## Appendix: Negative differential conductivity of electron swarms

**Conventions.** Electrons of mass $m$ and charge $-e$ drift through a gas of number density $N$ in a uniform, steady electric field of magnitude $E$. Their number is conserved: ionisation and attachment are left out. The drift speed $W>0$ is counted against the field direction, and $u$ is the mean electron energy. Two functions of $u$ describe the collisions:

- the momentum-transfer frequency $\nu_m$, defined so that an electron loses the mean momentum $m\nu_m W$ per unit time;
- the total energy loss rate $P$, the mean energy lost per electron and unit time. It is a power, not a frequency.

Their local exponents at fixed $N$ are

$$a=\frac{d\ln\nu_m}{d\ln u},\qquad b=\frac{d\ln P}{d\ln u}.$$

If $\nu_m\propto u^a$ and $P\propto u^b$ near the mean energy, these are the two powers. Conductivity is called differentially negative when $dW/dE<0$. At fixed electron density $n$ the current density $enW$ then falls as the field rises. Gas particles are at rest before a collision, and molecules are in their ground state. Temperatures are in energy units.

### Problem 1. Losses in one elastic collision

An electron of speed $v$ and energy $\varepsilon=mv^2/2$ hits an atom of mass $M$ at rest and is deflected by the angle $\chi$ in the centre-of-mass frame. Find the momentum lost along the initial direction and the energy lost. Relate the two loss rates.

**Solution.** The centre of mass moves with speed $mv/(m+M)$. In its frame the electron has speed $Mv/(m+M)$ before and after the collision. The final velocity components in the laboratory are therefore

$$v_\parallel=\frac{m+M\cos\chi}{m+M}\,v,\qquad v_\perp=\frac{M\sin\chi}{m+M}\,v .$$

The momentum lost along the initial direction is

$$m(v-v_\parallel)=\frac{M}{m+M}(1-\cos\chi)\,mv .$$

With $v_\parallel^2+v_\perp^2=v^2(m^2+M^2+2mM\cos\chi)/(m+M)^2$, the energy lost is

$$\Delta\varepsilon=\frac{2mM}{(m+M)^2}(1-\cos\chi)\,\varepsilon .$$

Let $\nu(\varepsilon)$ be the collision frequency weighted with $M(1-\cos\chi)/(m+M)$. An electron of velocity $\mathbf v$ then loses momentum at the mean rate $m\nu\mathbf v$, because the transverse parts cancel in the average over azimuth. It loses energy at the mean rate

$$\delta\,\nu(\varepsilon)\,\varepsilon,\qquad \delta=\frac{2m}{m+M}.$$

### Problem 2. From one electron to the swarm

Take the velocity distribution

$$f(\mathbf v)=f_0(v)\left(1+\frac{m\,\mathbf v\cdot\mathbf W}{T}\right),$$

where $f_0$ is the normalised Maxwell distribution of temperature $T$ and $\mathbf W$ is the drift velocity. Find $u$, $\nu_m$ and the elastic loss rate $P_{el}$. Evaluate $\nu_m$ for $\nu=\nu_1(\varepsilon/\varepsilon_1)^c$ with $c>-5/2$.

**Solution.** Averages over $f_0$ are written $\langle\cdot\rangle_0$. The term linear in $\mathbf v$ drops out of every average of a function of speed, so $u=\langle\varepsilon\rangle_0=3T/2$. The mean velocity is $\mathbf W$, since $\langle v_z^2\rangle_0=T/m$.

In the momentum loss the linear term survives. With $v_z^2$ replaced by $v^2/3$ under the isotropic average,

$$m\langle\nu v_z\rangle=mW\left\langle\nu\,\frac{mv^2}{3T}\right\rangle_0,
\qquad\text{so}\qquad \nu_m=\frac{2}{3T}\langle\nu\varepsilon\rangle_0 .$$

The elastic energy loss contains the same average:

$$P_{el}=\delta\langle\nu\varepsilon\rangle_0=\delta\,\nu_m\,\frac{3T}{2}=\delta\,\nu_m u .$$

This relation holds for any $\nu(\varepsilon)$ whose average converges. For the power law, the energy distribution $2\pi^{-1/2}T^{-3/2}\varepsilon^{1/2}\exp(-\varepsilon/T)$ gives

$$\nu_m=\nu_1\left(\frac{T}{\varepsilon_1}\right)^{c}\frac{\Gamma(c+5/2)}{\Gamma(5/2)} .$$

Because $T\propto u$, the exponent of the swarm's momentum-transfer frequency is $a=c$.

### Problem 3. The criterion

Let $\nu_m$ and $P$ be functions of $u$ with local exponents $a$ and $b$. Derive $d\ln W/d\ln E$ in the steady state. Show what the sign of $a+b$ decides, given that $W$ follows the momentum balance at each instant while $u$ changes.

**Solution.** The field supplies momentum at the rate $eE$ and energy at the rate $eEW$. The steady balances are

$$eE=m\nu_mW,\qquad eEW=P .$$

Their product and their quotient separate the two unknowns:

$$(eE)^2=m\,\nu_mP,\qquad W^2=\frac{P}{m\,\nu_m}.$$

Logarithmic differentiation gives

$$2\,d\ln E=(a+b)\,d\ln u,\qquad 2\,d\ln W=(b-a)\,d\ln u .$$

For $a+b\neq0$ the ratio is

$$\boxed{\frac{d\ln W}{d\ln E}=\frac{b-a}{b+a}}$$

To test stability, hold $E$ fixed and let the energy vary in time:

$$\frac{du}{dt}=\frac{(eE)^2}{m\nu_m(u)}-P(u).$$

At the steady state both terms on the right equal $P$, and their logarithmic slopes are $-a$ and $b$. A small deviation $\Delta u$ therefore obeys

$$\frac{d\,\Delta u}{dt}=-(a+b)\,\frac{P}{u}\,\Delta u .$$

It decays for $a+b>0$ and grows for $a+b<0$. On a stable branch the mean energy rises with the field, and the drift speed falls with rising field precisely when

$$b<a .$$

The mechanism is visible in $W^2=P/(m\nu_m)$: as the electrons heat up, friction grows faster than the energy loss rate.

### Problem 4. Elastic losses and a second loss channel

(a) Apply the criterion to a gas with elastic collisions alone, for $a>-1/2$. (b) Add a channel that removes energy at the rate $P_v\propto u^{b_v}$ but contributes nothing to $\nu_m$. Express the criterion through its share $s=P_v/(P_{el}+P_v)$.

**Solution.** (a) From $P_{el}=\delta\nu_mu$ follows $b=a+1$. Hence $a+b=2a+1>0$ and

$$\frac{d\ln W}{d\ln E}=\frac{1}{2a+1}>0 .$$

Elastic collisions with targets at rest give no negative differential conductivity under the premises of Problem 2.

(b) The exponent of a sum is the mean of the exponents, weighted with the shares:

$$b=(1-s)(a+1)+s\,b_v,\qquad b-a=1-s\,(a+1-b_v).$$

On a stable branch the drift speed falls with rising field when

$$s\,(a+1-b_v)>1 .$$

Since $s<1$, this requires $b_v<a$. The added channel must carry a sufficient share of the loss, and its loss rate must have a smaller exponent than the friction.

### Problem 5. Loss by excitation above a threshold

Molecules of density $N_C$ are excited with the energy quantum $\varepsilon_v$. The excitation frequency of an electron is $N_C\kappa_C(\varepsilon_v/\varepsilon)^{1/2}$ for $\varepsilon>\varepsilon_v$ and zero below. Find $P_v$ and $b_v$ for the distribution of Problem 2, with $\theta=T/\varepsilon_v$.

**Solution.** With $z=\varepsilon/\varepsilon_v$, the mean number of excitations per electron and unit time is

$$N_C\kappa_C\,\frac{2}{\sqrt\pi\,\theta^{3/2}}\int_1^\infty z^{-1/2}z^{1/2}\exp(-z/\theta)\,dz
=N_C\kappa_C\,\frac{2}{\sqrt{\pi\theta}}\exp(-1/\theta).$$

Each excitation removes $\varepsilon_v$, so

$$P_v=\frac{2N_C\kappa_C\,\varepsilon_v}{\sqrt{\pi\theta}}\exp(-1/\theta),\qquad b_v=\frac1\theta-\frac12 .$$

The exponent is positive for $\theta<2$ and negative for $\theta>2$. In the first range the loss rate grows as more electrons pass the threshold. In the second it falls, because the excitation frequency decreases with energy.

### Problem 6. The window and the least admixture

Atoms of density $N_A=(1-x)N$ have $\nu(\varepsilon)=N_A\kappa_A(\varepsilon/\varepsilon_v)^{3/2}$. Molecules of density $N_C=xN$ act as in Problem 5 and contribute to the energy loss alone. Find the temperatures at which $dW/dE<0$, and the smallest admixture for which such temperatures exist.

**Solution.** Problem 2 with $c=3/2$ gives $\Gamma(4)/\Gamma(5/2)=8/\sqrt\pi$. Since $u=3\theta\varepsilon_v/2$,

$$\nu_m=\frac{8N_A\kappa_A}{\sqrt\pi}\,\theta^{3/2},\qquad
P_{el}=\frac{12\,\delta N_A\kappa_A\varepsilon_v}{\sqrt\pi}\,\theta^{5/2}.$$

Define the ratio of excitation to friction strength

$$r=\frac{x\,\kappa_C}{(1-x)\,\kappa_A}.$$

The share of the excitation loss is

$$s=\left[1+\frac{6\delta}{r}\,\theta^3\exp(1/\theta)\right]^{-1}.$$

With $a=3/2$ and $b_v=1/\theta-1/2$, set $q=s(3-1/\theta)$. Then $b=5/2-q$ and

$$\frac{d\ln W}{d\ln E}=\frac{1-q}{4-q}.$$

Because $q<3$, the sum $a+b=4-q$ exceeds 1. Every steady state is stable, and $\theta$ rises monotonically with $E$.

The condition $q>1$ becomes $2-1/\theta>(6\delta/r)\,\theta^3\exp(1/\theta)$. It cannot be met for $\theta\le1/2$. For $\theta>1/2$ it reads

$$r>G(\theta),\qquad G(\theta)=\frac{6\delta\,\theta^4\exp(1/\theta)}{2\theta-1}.$$

The function $G$ diverges for $\theta\to1/2$ from above and for $\theta\to\infty$. Its slope is

$$\frac{d\ln G}{d\theta}=\frac{6\theta^2-6\theta+1}{\theta^2(2\theta-1)},$$

which has one zero above $1/2$, namely

$$\theta_c=\frac{3+\sqrt3}{6}.$$

This is the minimum of $G$. For $r>r_c=G(\theta_c)$ there is one window $\theta_1<\theta<\theta_2$, bounded by the two roots of $G(\theta)=r$. The drift speed has a local maximum at $\theta_1$ and a local minimum at $\theta_2$. Solving the definition of $r$ for $x$ gives the least admixture

$$x_c=\frac{r_c\,\kappa_A}{\kappa_C+r_c\,\kappa_A}.$$

### Problem 7. Argon process gas with a small CF$_4$ admixture

An etcher is fed with argon containing 0.5 % CF$_4$ by particle number, at a total gas density of 10²¹ m$^{-3}$. The argon mass is 39.948 amu. Model the mixture by Problem 6 with the assumed energy dependences given there and these assumed parameters: quantum $\varepsilon_v$ = 0.15 eV, $\kappa_A$ = 10⁻⁹ cm$^3$/s and $\kappa_C$ = 2 × 10⁻⁸ cm$^3$/s. Find (a) the least admixture, (b) the field window with $dW/dE<0$, and (c) the change of this window when the excitations scatter isotropically and their momentum transfer is kept. Molecular recoil and all further collision processes are left out of the model.

**Solution.** (a) The mass ratio gives $\delta$ = 2.75 × 10⁻⁵, and the minimum of $G$ gives $r_c$ = 3.92 × 10⁻⁴. The least admixture is $x_c$ = 1.96 × 10⁻⁵. The mixture has $x$ = 0.00500 in the same measure as a particle fraction and $r$ = 0.101, which exceeds $r_c$. The window exists.

(b) The roots of $G(\theta)=r$ are $\theta_1$ = 0.50038 and $\theta_2$ = 10.17. Inserting $\nu_m$ and $P=P_{el}+P_v$ into the balances of Problem 3 gives

$$\frac EN=\frac{(1-x)\kappa_A}{e}\sqrt{\frac{m\varepsilon_v}{\pi}}\,\sqrt{\hat n\hat p},\qquad
W=\sqrt{\frac{\varepsilon_v}{m}}\,\sqrt{\frac{\hat p}{\hat n}},$$

$$\hat n=8\theta^{3/2},\qquad \hat p=12\,\delta\,\theta^{5/2}+2r\,\theta^{-1/2}\exp(-1/\theta).$$

Reduced fields are in townsend, with 1 Td = 10⁻²¹ V m$^2$.

| $\theta$ | $u$ (eV) | $E/N$ (Td) | $W$ (km/s) | $d\ln W/d\ln E$ |
|---|---|---|---|---|
| 1/4 | 0.0563 | 0.0445 | 13.9 | 0.400 |
| $\theta_1$ | 0.113 | 0.171 | 19.0 | 0 |
| 2 | 0.450 | 0.732 | 10.1 | −0.932 |
| 5 | 1.12 | 1.49 | 5.21 | −0.704 |
| $\theta_2$ | 2.29 | 3.40 | 4.11 | 0 |
| 20 | 4.50 | 11.0 | 4.83 | 0.211 |

At the stated gas density the window runs from 0.171 V/m to 3.40 V/m. Across it the drift speed falls by a factor of 4.62. For $\theta<1/2$, $b>a$ because both loss exponents, $a+1$ and $b_v$, exceed $a$. Above the window, $b>a$ because elastic losses, with exponent $a+1$, carry enough of the total.

Part (b), the field window, is illustrated by the drift speed $W$ against the reduced field $E/N$ for argon with 0.5 % CF$_4$ and for argon without the admixture, with $\varepsilon_v$, $\kappa_A$ and $\kappa_C$ held at the assumed values. In the mixture $W$ falls between the vertical lines, which mark the fields at $\theta_1$ and $\theta_2$, and rises on either side. With elastic losses alone it rises throughout.

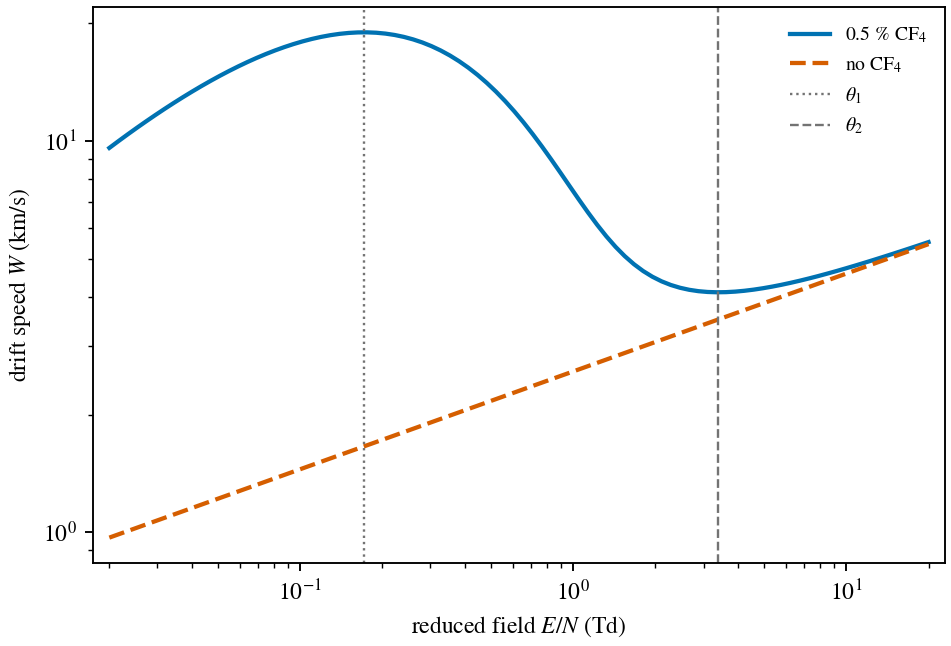

(c) An isotropically scattered electron loses its whole initial momentum on average. The definition of $\nu_m$ in Problem 2, applied to the excitation frequency, gives the extra term

$$\nu_{m,v}=\frac{4N_C\kappa_C}{3\sqrt\pi}\,\frac{1+\theta}{\theta^{3/2}}\exp(-1/\theta).$$

Its ratio to the atomic term is

$$\eta(\theta)=\frac r6\,\frac{1+\theta}{\theta^3}\exp(-1/\theta).$$

The condition $d\ln\eta/d\theta=0$ reduces to $2\theta^2+2\theta-1=0$, so the maximum lies at $\theta=(\sqrt3-1)/2$ and equals 0.0304.

The extra term has the exponent $1/[\theta(1+\theta)]-1/2>-1/2$. With its share $f=\eta/(1+\eta)$ of the friction, $a>3/2-2f$. The loss exponent satisfies $b>-1/2$, as a weighted mean of $5/2$ and $1/\theta-1/2$. Hence $a+b>1-2f$, which is positive since $f<\eta<1/2$. The steady states remain stable.

Replacing $\hat n$ by $\hat n(1+\eta)$ and solving $a=b$ again moves the window edges to 0.176 Td and 3.40 Td. Between them the criterion $b<a$ holds, and in this model the drift speed of the electrons falls as the field rises.